\section{Scalar QED: vertices and the two-photon amplitude}

\subsection{Conventions, statement and kinematics}

Units are $\hbar=c=1$, the metric is $(+,-,-,-)$, and $\alpha=e^2/4\pi$. The field $\phi$ annihilates a point-like scalar of mass $m$ and charge $e$ and creates its antiparticle. The scalar propagator is $i/(p^2-m^2+i\epsilon)$. With $p$ entering and $p'$ leaving a vertex along the charge arrow, the rules to be derived are
\begin{equation}
V^\mu=-ie(p+p')^\mu,\qquad V^{\mu\nu}=iC\,g^{\mu\nu},\qquad C=2e^2 .
\label{eq:rules}
\end{equation}

The value of $C$ fixes Compton scattering $\gamma(k,\varepsilon)+\phi(p)\to\gamma(k',\varepsilon')+\phi(p')$. The tree amplitude is $\mathcal M=\varepsilon_\mu\varepsilon'^*_\nu M^{\mu\nu}$ with
\begin{equation}
M^{\mu\nu}=-e^2\left[\frac{(2p+k)^\mu(2p'+k')^\nu}{(p+k)^2-m^2}
+\frac{(2p'-k)^\mu(2p-k')^\nu}{(p-k')^2-m^2}\right]+C g^{\mu\nu}.
\label{eq:compton}
\end{equation}
In the rest frame of the initial scalar, choose polarisation vectors without time component. Then $\varepsilon\cdot p=\varepsilon'^*\cdot p=0$. Together with $\varepsilon\cdot k=\varepsilon'^*\cdot k'=0$ this gives $\varepsilon\cdot(2p+k)=0$ and $\varepsilon'^*\cdot(2p-k')=0$, so both pole terms vanish and $\mathcal M=C\,\varepsilon\cdot\varepsilon'^*$.

The flux factor is $4m\omega$. With $E'$ the final scalar energy, the two-body phase space is
\begin{equation}
\frac{\omega'\,d\Omega}{16\pi^2E'\,\partial(\omega'+E')/\partial\omega'}
=\frac{\omega'^2\,d\Omega}{16\pi^2m\omega},\qquad
\omega'=\frac{\omega}{1+(\omega/m)(1-\cos\theta)} .
\end{equation}
Hence
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{C^2}{64\pi^2m^2}\left(\frac{\omega'}{\omega}\right)^2
|\boldsymbol\varepsilon\cdot\boldsymbol\varepsilon'^*|^2 .
\label{eq:csC}
\end{equation}
Each route below supplies both vertices in \eqref{eq:rules}, and with them the cross section.

\subsection{First route: canonical Hamiltonian and time ordering}

Start from $\mathcal L=(D_\mu\phi)^\dagger D^\mu\phi-m^2\phi^\dagger\phi+\mathcal L_\gamma$ with $D_\mu=\partial_\mu+ieA_\mu$ and $\mathcal L_\gamma$ the free photon Lagrangian in Feynman gauge. The interaction part is
\begin{equation}
\mathcal L_I=-ieA^\mu(\phi^\dagger\partial_\mu\phi-\phi\,\partial_\mu\phi^\dagger)
+e^2A_\mu A^\mu\phi^\dagger\phi .
\label{eq:LI}
\end{equation}
It contains no derivative of $A$, so the photon momenta are the free ones. The scalar momenta are $\pi=(D_0\phi)^\dagger$ and $\pi^\dagger=D_0\phi$. Eliminating the velocities gives
\begin{equation}
\pi\dot\phi+\pi^\dagger\dot\phi^\dagger-(D_0\phi)^\dagger D_0\phi
=\pi\pi^\dagger+ieA^0(\phi^\dagger\pi^\dagger-\phi\,\pi).
\label{eq:leg}
\end{equation}
The right side has no term quadratic in $A^0$. In the interaction picture $\pi=\dot\phi^\dagger$, and adding the spatial terms yields
\begin{equation}
\mathcal H_I=-\mathcal L_I+e^2(A^0)^2\phi^\dagger\phi .
\label{eq:HI}
\end{equation}

The last term is not covariant. Neither is the time-ordered product of two derivatives. Moving the derivatives outside the ordering produces the equal-time commutator $[\phi(x),\dot\phi^\dagger(y)]=i\delta^3(\mathbf x-\mathbf y)$, so
\begin{equation}
\langle T\,\partial_\mu\phi(x)\,\partial_\nu\phi^\dagger(y)\rangle
=\partial^x_\mu\partial^y_\nu\langle T\phi(x)\phi^\dagger(y)\rangle
-i\,g_{\mu0}\,g_{\nu0}\,\delta^4(x-y).
\label{eq:T}
\end{equation}
The sign can be verified mode by mode. For a mode of frequency $\Omega$ and $\mu=\nu=0$, the left side depends on time as $(\Omega/2)e^{-i\Omega|t|}$. Its Fourier transform, with $\Omega\to\Omega-i\epsilon$ for convergence, is
\begin{equation}
\frac{i\Omega^2}{\nu^2-\Omega^2}=\frac{i\nu^2}{\nu^2-\Omega^2}-i ,
\end{equation}
where $\nu$ is here the Fourier frequency. The final $-i$ is the contact term. When a contraction carries one derivative, no such term arises, because $\phi$ and $\phi^\dagger$ commute at equal times.

Expand $S=T\exp(-i\int d^4x\,\mathcal H_I)$. In the second-order term of the current interaction, the contraction with a derivative at both ends has coefficient $(ie)(-ie)=e^2$. The two assignments of $x$ and $y$ cancel the factor $1/2!$. The contact part is therefore
\begin{equation}
(-i)^2e^2(-i)\int d^4x\,(A^0)^2\phi^\dagger\phi
=+ie^2\int d^4x\,(A^0)^2\phi^\dagger\phi .
\end{equation}
The extra term of \eqref{eq:HI} contributes $-ie^2\int d^4x\,(A^0)^2\phi^\dagger\phi$ at first order, and the two cancel.

The cancellation holds along every open scalar line. A current vertex carries one derivative and can take part in one contact term, so contact terms belong to disjoint pairs of neighbouring currents. Each pair is cancelled by the non-covariant term inserted at the same place.

What remains is $i\mathcal L_I$ with derivatives acting outside the time ordering. An entering scalar gives $\partial_\mu\phi\to-ip_\mu$, a leaving one gives $\partial_\mu\phi^\dagger\to ip'_\mu$, and \eqref{eq:LI} yields
\begin{equation}
i(-ie)(-ip-ip')^\mu=-ie(p+p')^\mu .
\end{equation}
The two photons of $ie^2A_\mu A^\mu\phi^\dagger\phi$ can be assigned in two ways, which gives $2ie^2g^{\mu\nu}$. Thus $C=2e^2$, and \eqref{eq:csC} becomes
\begin{equation}
\frac{d\sigma}{d\Omega}=\left(\frac{\alpha}{m}\right)^2
\left(\frac{\omega'}{\omega}\right)^2|\boldsymbol\varepsilon\cdot\boldsymbol\varepsilon'^*|^2 .
\label{eq:result}
\end{equation}

\subsection{Second route: covariance and the Ward identity}

This route uses no Lagrangian and no Hamiltonian. Take local, Lorentz-covariant vertices whose coefficients have no negative mass dimension. A vertex with two scalars and one photon is then linear in the momenta, $V^\mu=a\,p^\mu+b\,p'^\mu$. A vertex with two scalars and two photons is independent of momentum, hence $iCg^{\mu\nu}$. Vertices with two scalars and more photons are excluded by dimension.

Let $q=p'-p$. Current conservation between on-shell scalars requires
\begin{equation}
q_\mu V^\mu=(a-b)(p\cdot p'-m^2)=-\tfrac12(a-b)\,q^2=0 .
\end{equation}
For $q^2\neq0$ this gives $a=b$. The coupling is $-j_\mu A^\mu$, so $V^\mu=-i\langle p'|j^\mu|p\rangle$. With states normalised to $2E(2\pi)^3\delta^3(\mathbf p-\mathbf p')$, the charge operator $\int d^3x\,j^0$ has eigenvalue $e$ if $\langle p|j^\mu|p\rangle=2ep^\mu$. Hence $a=-ie$ and $V^\mu=-ie(p+p')^\mu$.

The two-photon amplitude is now \eqref{eq:compton} with $C$ unknown. Contract it with $k_\mu$. On-shell kinematics gives
\begin{equation}
k\cdot(2p+k)=(p+k)^2-m^2,\qquad
k\cdot(2p'-k)=-\left[(p-k')^2-m^2\right],
\end{equation}
where the second relation uses $p'-k=p-k'$. Both denominators cancel, and
\begin{align}
k_\mu M^{\mu\nu}&=-e^2(2p'+k')^\nu+e^2(2p-k')^\nu+Ck^\nu\nonumber\\
&=2e^2(p-p'-k')^\nu+Ck^\nu=(C-2e^2)\,k^\nu .
\label{eq:ward}
\end{align}
The Ward identity $k_\mu M^{\mu\nu}=0$ therefore requires $C=2e^2$. The pole terms alone violate it, and the seagull restores it. Inserting this $C$ in \eqref{eq:csC} again gives \eqref{eq:result}.

\subsection{Pair production by two photons near threshold}

The same vertices give the Born amplitude for $\gamma(k_1,\varepsilon_1)+\gamma(k_2,\varepsilon_2)\to\pi^+(p)+\pi^-(\bar p)$, with the pions treated as point-like scalars. The antiparticle enters the scalar line as momentum $-\bar p$, so
\begin{equation}
\mathcal M=2e^2\left[\varepsilon_1\cdot\varepsilon_2
-\frac{(\varepsilon_1\cdot p)(\varepsilon_2\cdot\bar p)}{p\cdot k_1}
-\frac{(\varepsilon_2\cdot p)(\varepsilon_1\cdot\bar p)}{p\cdot k_2}\right].
\end{equation}
In the centre-of-mass frame each particle has energy $E$. Let $\beta=\sqrt{1-m^2/E^2}$, let $\mathbf n$ be the direction of $\mathbf p$, and let $\theta$ be its angle to the beam. For transverse polarisations without time component,
\begin{equation}
\mathcal M=-2e^2\left[\boldsymbol\varepsilon_1\cdot\boldsymbol\varepsilon_2
-\frac{2\beta^2(\boldsymbol\varepsilon_1\cdot\mathbf n)(\boldsymbol\varepsilon_2\cdot\mathbf n)}
{1-\beta^2\cos^2\theta}\right].
\end{equation}
As $\beta\to0$ the seagull term alone survives, and the amplitude vanishes for perpendicular linear polarisations.

Define $X=2\beta^2\sin^2\theta/(1-\beta^2\cos^2\theta)$. The sum of the squared bracket over linear polarisations is $2-2X+X^2$. Averaging over the four initial polarisation states, with $s=4E^2$, gives
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{\alpha^2\beta}{2s}\left(1-X+\frac{X^2}{2}\right),
\end{equation}
and integration over the full sphere gives
\begin{align}
\sigma&=\frac{\pi\alpha^2}{s}\left[2\beta(2-\beta^2)-(1-\beta^4)\ln\frac{1+\beta}{1-\beta}\right]\nonumber\\
&=\frac{\pi\alpha^2\beta}{2m^2}\left[1-\frac73\beta^2+O(\beta^4)\right].
\end{align}

For a model scalar of assumed mass 140~MeV and photons of 145~MeV each, $\beta=$ 0.260. Restoring $(\hbar c)^2$, the leading term $\pi\alpha^2\beta/2m^2$ is 433~nb and the complete Born expression is 368~nb. Their ratio, complete to leading, is 0.851.

The plot below shows the complete Born cross section against $\beta$, together with the leading term and the expansion including the $\beta^2$ correction, for the same scalar mass of 140 MeV; the vertical line marks the example. All three curves coincide close to threshold, but the leading term keeps rising linearly while the complete expression passes through a maximum. The $\beta^2$ correction follows the complete result further, then falls below it.

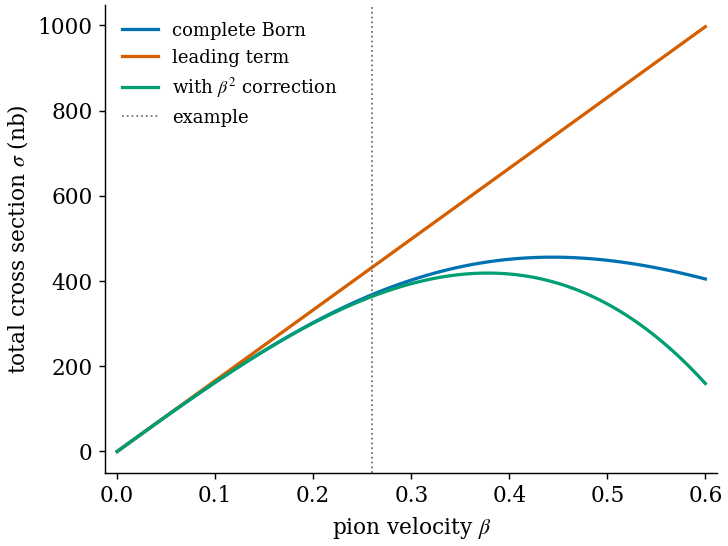

\subsection{What each route assumes}

\begin{itemize}
\item \textbf{First route.} It assumes the minimally coupled Lagrangian, canonical equal-time commutators, and a photon Lagrangian in which $A^0$ has its free momentum. The Ward identity is not an input. The seagull follows from the square of the covariant derivative once the non-covariant pieces have cancelled.
\item \textbf{Second route.} It assumes Lorentz covariance, locality, a conserved current of charge $e$, the free scalar propagator, and the Ward identity for the two-photon amplitude. It also assumes that no coefficient has negative mass dimension. This last premise removes separately gauge-invariant couplings such as $F_{\mu\nu}F^{\mu\nu}\phi^\dagger\phi$, which the Ward identity leaves free.
\item \textbf{Both routes.} The cross sections use tree amplitudes, a point-like scalar and free final states. The pole terms vanish in Compton scattering for the stated frame and polarisation vectors; the sum of all three terms is gauge invariant.
\end{itemize}